\section{Surface, curvature and corner terms in the counting of levels}

\subsection*{Premises and the smooth level count}

A particle of mass $m$ moves freely in a bounded region $\Omega$ of dimension $d=2$ or $3$, and its wave function vanishes on the wall $\partial\Omega$ (Dirichlet condition). The levels are $E_n=\hbar^2k_n^2/2m$, with $-\nabla^2\psi_n=k_n^2\psi_n$, and $N(k)$ is the number of states with $k_n\le k$, spin not counted. In three dimensions the wall is smooth. In two dimensions it consists of finitely many smooth arcs, which may meet in corners of interior angle $0<\alpha<2\pi$. The unit normal $\mathbf n$ points into $\Omega$, and the principal curvatures $\kappa_i=1/R_i$ are positive for a ball. We write $\Lambda$ for the smallest length of the geometry, among the radii of curvature, the lengths over which they vary, the widths of the region and the distances between corners.

The unnormalised density matrix at inverse temperature $\beta$ is a kernel $K(\mathbf x,\mathbf y;t)$ in the variable $t=\hbar^2\beta/2m$, which we call time although it has the dimension of an area. It obeys $\partial_tK=\nabla^2K$, starts as $\delta(\mathbf x-\mathbf y)$ and vanishes on the wall. Its trace is
\begin{equation}
Z(t)=\int_\Omega K(\mathbf x,\mathbf x;t)\,d^dx=\sum_n e^{-k_n^2t}=\int_0^\infty e^{-k^2t}\,dN(k).
\end{equation}
We shall expand $Z$ for $\sqrt t\ll\Lambda$. For $p>0$,
\begin{equation}\label{eq:bb-power}
\int_0^\infty e^{-k^2t}\,d(k^p)=\Gamma(1+p/2)\,t^{-p/2},
\end{equation}
and a constant in $N$, understood as a step at $k=0$, gives the same constant in $Z$. Each of these terms of $Z$ thus corresponds to one power of $k$. The sum of these powers defines the smooth count $\bar N(k)$, which represents the staircase $N(k)$ in the sense that their transforms agree at small $t$.

The free kernel is the Gaussian
\begin{equation}
G_d(\mathbf r;t)=(4\pi t)^{-d/2}e^{-r^2/4t}.
\end{equation}
It factorises into Cartesian components, each of variance $2t$, and the convolution of two such kernels adds their times. Adding the exponents gives the product rule
\begin{equation}\label{eq:bb-product}
G_d(\mathbf r;\tau)\,G_d(\mathbf r;t-\tau)=(4\pi t)^{-d/2}G_d(\mathbf r;\sigma),
\qquad \sigma=\frac{\tau(t-\tau)}{t}.
\end{equation}

\subsection*{The multiple reflection expansion}

Take first a wall without corners. For a wall point $\mathbf a$ and a function $f$ on the wall, define
\begin{equation}
\begin{aligned}
D(\mathbf x,\mathbf a;t)&=2\,\mathbf n_a\cdot\nabla_a G_d(\mathbf x-\mathbf a;t)
=\frac{\mathbf n_a\cdot(\mathbf x-\mathbf a)}{t}\,G_d(\mathbf x-\mathbf a;t),\\
(D*f)(\mathbf x,t)&=\int_0^t d\tau\oint dS_a\,D(\mathbf x,\mathbf a;t-\tau)\,f(\mathbf a,\tau).
\end{aligned}
\end{equation}
The double layer $D*f$ solves the diffusion equation inside $\Omega$ and vanishes at $t=0$. Hence $K=G_d-D*\mu$ satisfies the differential equation and the initial condition for any layer density $\mu$, which remains to be fixed by the wall condition.

Let $\mathbf x$ lie at a small distance $z$ from a wall point $\mathbf b$. The patch of wall next to $\mathbf b$ acts as a plane, and integrating $D$ over it gives $(z/t)\,G_1(z;t)$. This function is concentrated at $t\sim z^2$, and
\begin{equation}
\int_0^\infty\frac zt\,G_1(z;t)\,dt=1 ,
\end{equation}
so it becomes a delta function in time as $z\to0$. Therefore $D*f$ tends to $f(\mathbf b,t)+(D*f)(\mathbf b,t)$, where the last integral is evaluated with its first argument on the wall. The condition $K=0$ becomes $\mu+D*\mu=G_d$. Iteration gives $\mu=G_d-D*G_d+\cdots$, and so
\begin{equation}\label{eq:bb-series}
K=G_d-D*G_d+D*D*G_d-\cdots .
\end{equation}
The term with $j$ factors $D$ describes paths that touch the wall $j$ times; we call its trace $Z_j$.

To order the series, use tangential coordinates $\mathbf u$ and a normal coordinate $z$ at a wall point. The wall is then
\begin{equation}
z=h(\mathbf u)=\tfrac12\sum_{i=1}^{d-1}\kappa_iu_i^2+O(u^3/\Lambda^2).
\end{equation}
The Gaussians confine $u$ to values of order $\sqrt t$ and suppress distant parts of the wall exponentially. Between two wall points, to leading order,
\begin{equation}\label{eq:bb-wall}
D(\mathbf a,\mathbf b;t)=\frac{h(\mathbf u)}{t}\,\frac{G_{d-1}(\mathbf u;t)}{\sqrt{4\pi t}} .
\end{equation}
Since $h/t\sim1/\Lambda$, this factor, integrated over the wall and over time, is of order $\sqrt t/\Lambda$. Each reflection after the first costs one such factor, so the first three orders of $Z$ come from $Z_0$, $Z_1$ and $Z_2$.

\subsection*{Volume, surface and curvature terms}

The direct term is $Z_0=|\Omega|\,(4\pi t)^{-d/2}$, where $|\Omega|$ is the volume or area of the region.

For one reflection put $\mathbf x=\mathbf a+\mathbf r$ with $\mathbf r=(\mathbf u,z)$. The product rule \eqref{eq:bb-product} gives
\begin{equation}
Z_1=-(4\pi t)^{-d/2}\oint dS_a\int_0^t\frac{d\tau}{t-\tau}
\int d^{d-1}u\,G_{d-1}(\mathbf u;\sigma)\int_{h(\mathbf u)}^\infty z\,G_1(z;\sigma)\,dz .
\end{equation}
The last integral equals $\sqrt{\sigma/\pi}\,e^{-h^2/4\sigma}$. Because $h^2/\sigma$ is of order $t/\Lambda^2$, there is no correction linear in the curvature. We replace the exponential by one, and the $\mathbf u$ integral is then one as well. The substitution $\tau=t\sin^2\varphi$ evaluates the time integral:
\begin{equation}\label{eq:bb-one}
\int_0^t\frac{\sqrt{\sigma/\pi}}{t-\tau}\,d\tau=\frac{\sqrt{\pi t}}{2},
\qquad
Z_1=-\frac{\sqrt{\pi t}}{2}\,\frac{|\partial\Omega|}{(4\pi t)^{d/2}} ,
\end{equation}
where $|\partial\Omega|$ is the area or length of the wall.

For two reflections the three legs take positive times with $t_1+t_2+t_3=t$:
\begin{equation}
Z_2=\int dt_1\,dt_2\oint dS_a\oint dS_b\int_\Omega d^dx\,
D(\mathbf x,\mathbf a;t_1)\,D(\mathbf a,\mathbf b;t_2)\,G_d(\mathbf b-\mathbf x;t_3).
\end{equation}
By \eqref{eq:bb-wall} the middle factor is already linear in the curvature, so the wall may be taken as flat in the other two. Hold $T=t_1+t_3=t-t_2$ fixed. The tangential integral over $\mathbf x$ is a convolution and gives $G_{d-1}(\mathbf u;T)$, with $\mathbf u$ the separation of $\mathbf a$ and $\mathbf b$. The integrals over $z$ and $t_1$ repeat those of \eqref{eq:bb-one} in one dimension:
\begin{equation}
\int_0^Tdt_1\int_0^\infty\frac{z}{t_1}\,G_1(z;t_1)\,G_1(z;T-t_1)\,dz
=\frac{\sqrt{\pi T}/2}{\sqrt{4\pi T}}=\frac14 .
\end{equation}
There remains
\begin{equation}
Z_2=\frac14\oint dS\int_0^t\frac{dt_2}{t_2\sqrt{4\pi t_2}}
\int d^{d-1}u\;h(\mathbf u)\,G_{d-1}(\mathbf u;t_2)\,G_{d-1}(\mathbf u;t-t_2).
\end{equation}
By the product rule each $u_i$ has variance $2t_2(t-t_2)/t$. With $C=\sum_i\kappa_i$, the $\mathbf u$ integral is therefore $(4\pi t)^{-(d-1)/2}\,C\,t_2(t-t_2)/t$. Using $\int_0^t(t-t_2)\,t_2^{-1/2}\,dt_2=\tfrac43t^{3/2}$, we find $Z_2=(4\pi t)^{-d/2}(t/3)\oint C\,dS$. The three contributions add up to
\begin{equation}\label{eq:bb-smooth}
Z(t)=\frac{1}{(4\pi t)^{d/2}}\left[|\Omega|-\frac{\sqrt{\pi t}}{2}\,|\partial\Omega|
+\frac t3\oint C\,dS+O\!\left(\frac{|\partial\Omega|\,t^{3/2}}{\Lambda^2}\right)\right].
\end{equation}

\subsection*{Corners in two dimensions}

For two points on different edges of a corner, $\mathbf n_b\cdot(\mathbf a-\mathbf b)$ is of the order of their separation. Further reflections then cost no small factor, and all orders of \eqref{eq:bb-series} contribute. This happens within distances of order $\sqrt t$ from the tip, where the edges may be replaced by their tangents as $t\to0$. We therefore solve the infinite wedge $0<\theta<\alpha$ directly.

Its eigenfunctions are $\sqrt{2/\alpha}\,\sin(\nu_j\theta)\,J_{\nu_j}(kr)$, with $\nu_j=j\pi/\alpha$ and $j=1,2,\dots$. By the Hankel inversion theorem they are complete with the measure $k\,dk$. Weber's second exponential integral gives
\begin{equation}
\int_0^\alpha K(\mathbf x,\mathbf x;t)\,d\theta
=\sum_j\int_0^\infty e^{-k^2t}J_{\nu_j}^2(kr)\,k\,dk
=\frac{e^{-w}}{2t}\sum_jI_{\nu_j}(w),\qquad w=\frac{r^2}{2t},
\end{equation}
where $I_\nu$ is the modified Bessel function. The wedge has infinite area, so we take the trace with a weight $e^{-\epsilon w}$ and write $1+\epsilon=\cosh\eta$ with $\eta>0$. We use $r\,dr=t\,dw$ and the Laplace transform
\begin{equation}
\int_0^\infty e^{-w\cosh\eta}I_\nu(w)\,dw=\frac{e^{-\nu\eta}}{\sinh\eta}.
\end{equation}
The sum over $j$ is then geometric, and the weighted trace is
\begin{equation}\label{eq:bb-wedge}
Z_\epsilon=\frac{1}{2\sinh\eta\,(e^{\pi\eta/\alpha}-1)}
=\frac{\alpha}{2\pi\eta^2}-\frac{1}{4\eta}+\frac{\pi}{24\alpha}-\frac{\alpha}{12\pi}+O(\eta).
\end{equation}
The expansion follows from $1/(e^y-1)=1/y-1/2+y/12+\cdots$ and $1/\sinh\eta=1/\eta-\eta/6+\cdots$.

Equation \eqref{eq:bb-smooth} already counts $1/4\pi t$ per unit area and $-1/(8\sqrt{\pi t})$ per unit length of edge. These parts must be subtracted with the same weight. The weight has zero normal derivative on the edges and changes by a fraction of order $\epsilon$ across the boundary layer of thickness $\sqrt t$. Using its value on the edge thus changes the edge term, which is of order $\epsilon^{-1/2}$, by an amount that vanishes with $\epsilon$. The area and the two edges give
\begin{equation}\label{eq:bb-subtract}
\frac{\alpha}{4\pi\epsilon}-\frac{1}{4\sqrt{2\epsilon}}
=\frac{\alpha}{2\pi\eta^2}-\frac{\alpha}{24\pi}-\frac1{4\eta}+O(\eta),
\end{equation}
since $1/\epsilon=2/\eta^2-1/6+O(\eta^2)$. In the difference of \eqref{eq:bb-wedge} and \eqref{eq:bb-subtract} the divergent terms cancel, and the limit $\eta\to0$ leaves the contribution of the corner,
\begin{equation}\label{eq:bb-corner}
c(\alpha)=\frac{\pi}{24\alpha}-\frac{\alpha}{24\pi}=\frac{\pi^2-\alpha^2}{24\pi\alpha}.
\end{equation}

\subsection*{The smooth count}

In three dimensions, with volume $V$ and surface area $S$, the terms of \eqref{eq:bb-smooth} are $V/(4\pi t)^{3/2}$, $-S/16\pi t$ and $\oint C\,dS/(24\pi^{3/2}t^{1/2})$. According to \eqref{eq:bb-power}, their coefficients are to be divided by $\Gamma(5/2)=3\sqrt\pi/4$, $\Gamma(2)=1$ and $\Gamma(3/2)=\sqrt\pi/2$. This gives the Balian--Bloch expansion
\begin{equation}\label{eq:bb-three}
\bar N(k)=\frac{Vk^3}{6\pi^2}-\frac{Sk^2}{16\pi}
+\frac{k}{6\pi^2}\oint\frac12\left(\frac1{R_1}+\frac1{R_2}\right)dS .
\end{equation}
In two dimensions, with area $A$ and perimeter $L$, the terms $A/4\pi t$ and $-L/(8\sqrt{\pi t})$ are converted in the same way, and the constants carry over unchanged:
\begin{equation}\label{eq:bb-two}
\bar N(k)=\frac{Ak^2}{4\pi}-\frac{Lk}{4\pi}+\frac1{12\pi}\int\kappa\,ds
+\sum_{\text{corners}}\frac{\pi^2-\alpha^2}{24\pi\alpha}.
\end{equation}
The integral runs over the smooth arcs. Both formulas hold for Dirichlet walls of the kind stated and for $k\Lambda\gg1$, the counterpart of $\sqrt t\ll\Lambda$. A corner that turns the wall through a small angle $\delta=\pi-\alpha$ contributes $\delta/12\pi$ to first order, the same as a smooth arc with $\int\kappa\,ds=\delta$.

\subsection*{A spherical jellium cluster}

As a model of a doped semiconductor nanocrystal in an oxide, take a jellium sphere with a hard wall. The donors form a uniform background, which is assumed to cancel the mean field of the electrons. The electrons are independent, are at zero temperature and occupy one isotropic parabolic band with two spin states. The assumed parameters are a radius $R$ of 6 nm, an effective mass of 0.3 electron masses and a number $N_e$ of 92 electrons. The energy unit $E_0=\hbar^2/2mR^2$ is then 3.53 meV.

With $q=kR$, $V=4\pi R^3/3$, $S=4\pi R^2$ and $R_1=R_2=R$, equation \eqref{eq:bb-three} becomes
\begin{equation}
\bar N=\frac{2q^3}{9\pi}-\frac{q^2}{4}+\frac{2q}{3\pi}.
\end{equation}
The condition $2\bar N(q_F)=N_e$ fixes the smooth Fermi energy $E_0q_F^2$, and the smooth total kinetic energy is
\begin{equation}
\bar E=2E_0\int_0^{q_F}q^2\,d\bar N
=2E_0\left(\frac{2q_F^5}{15\pi}-\frac{q_F^4}{8}+\frac{2q_F^3}{9\pi}\right).
\end{equation}

The individual levels are $E_0q_{nl}^2$, where $q_{nl}$ is the $n$th positive zero of $J_{l+1/2}$, and each holds $2(2l+1)$ electrons. The filled ones are $\pi$, $2\pi$ and $3\pi$ for $l=0$; 4.493 and 7.725 for $l=1$; 5.763 and 9.095 for $l=2$; and 6.988, 8.183 and 9.356 for $l=3$, $4$ and $5$. The lowest empty level has $q$ equal to 10.42. Summing over the filled levels gives a total energy $E$ of 219.7 meV per electron. Keeping one, two or three terms in both $\bar N$ and $\bar E$ gives the following values for the model.

\begin{center}
\begin{tabular}{lcccc}
\hline
Terms kept & $q_F$ & $E_0q_F^2$ (meV) & $\bar E/N_e$ (meV) & $\bar E/E-1$ (\%)\\
\hline
volume & 8.66 & 264.8 & 158.9 & $-27.7$\\
volume, surface & 10.02 & 353.9 & 231.7 & $5.4$\\
volume, surface, curvature & 9.89 & 344.7 & 221.0 & $0.6$\\
\hline
\end{tabular}
\end{center}

The volume term alone puts the Fermi energy below the highest filled level and underestimates the total energy. The surface term removes states and raises the total energy above the level sum, and the curvature term restores some of these states. With all three terms, the Fermi energy lies in the gap between the filled and empty levels, and $\bar E$ agrees with the level sum to better than one percent.

As $q=kR$ increases, the number of electrons $2N$ that the levels of the sphere can hold rises in steps of $2(2l+1)$, plotted here together with $2\bar N$ for one, two and three terms. The volume term alone lies above the staircase throughout, the surface term brings the curve down into the steps, and the curvature term raises it again by the small amount $4q/3\pi$. The smooth curves cross the line $N_e=92$ at the values of $q_F$ in the table.

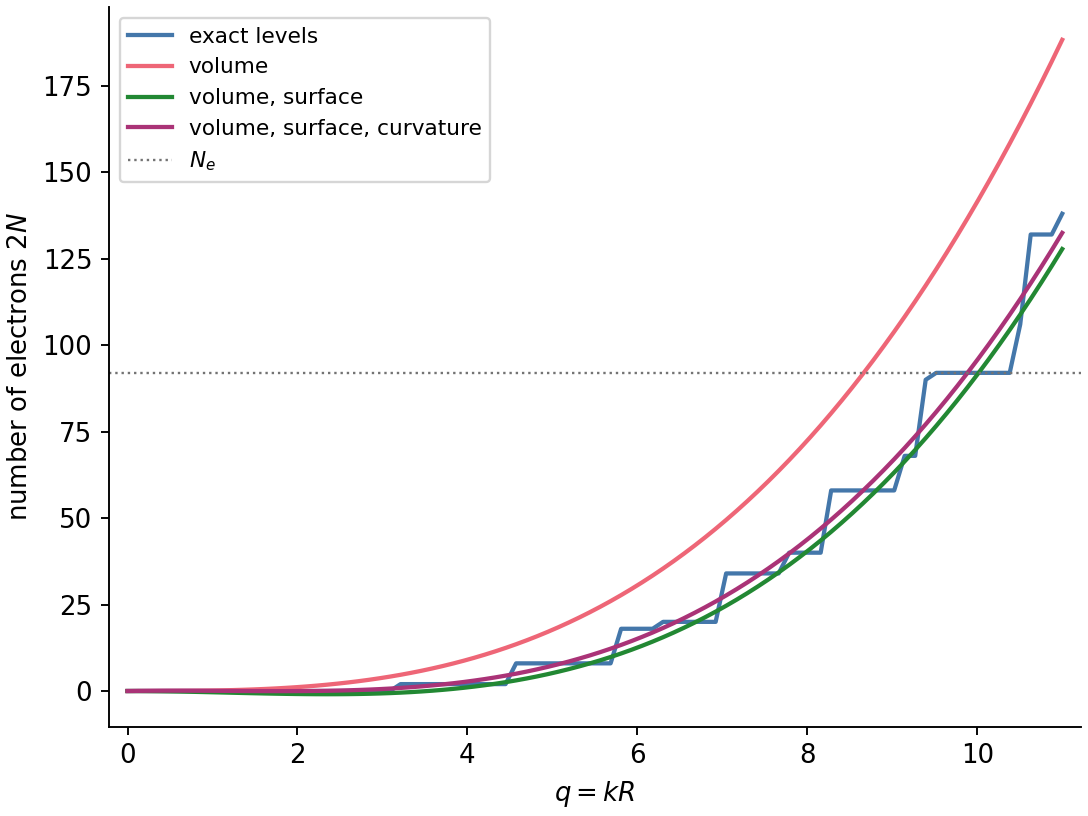

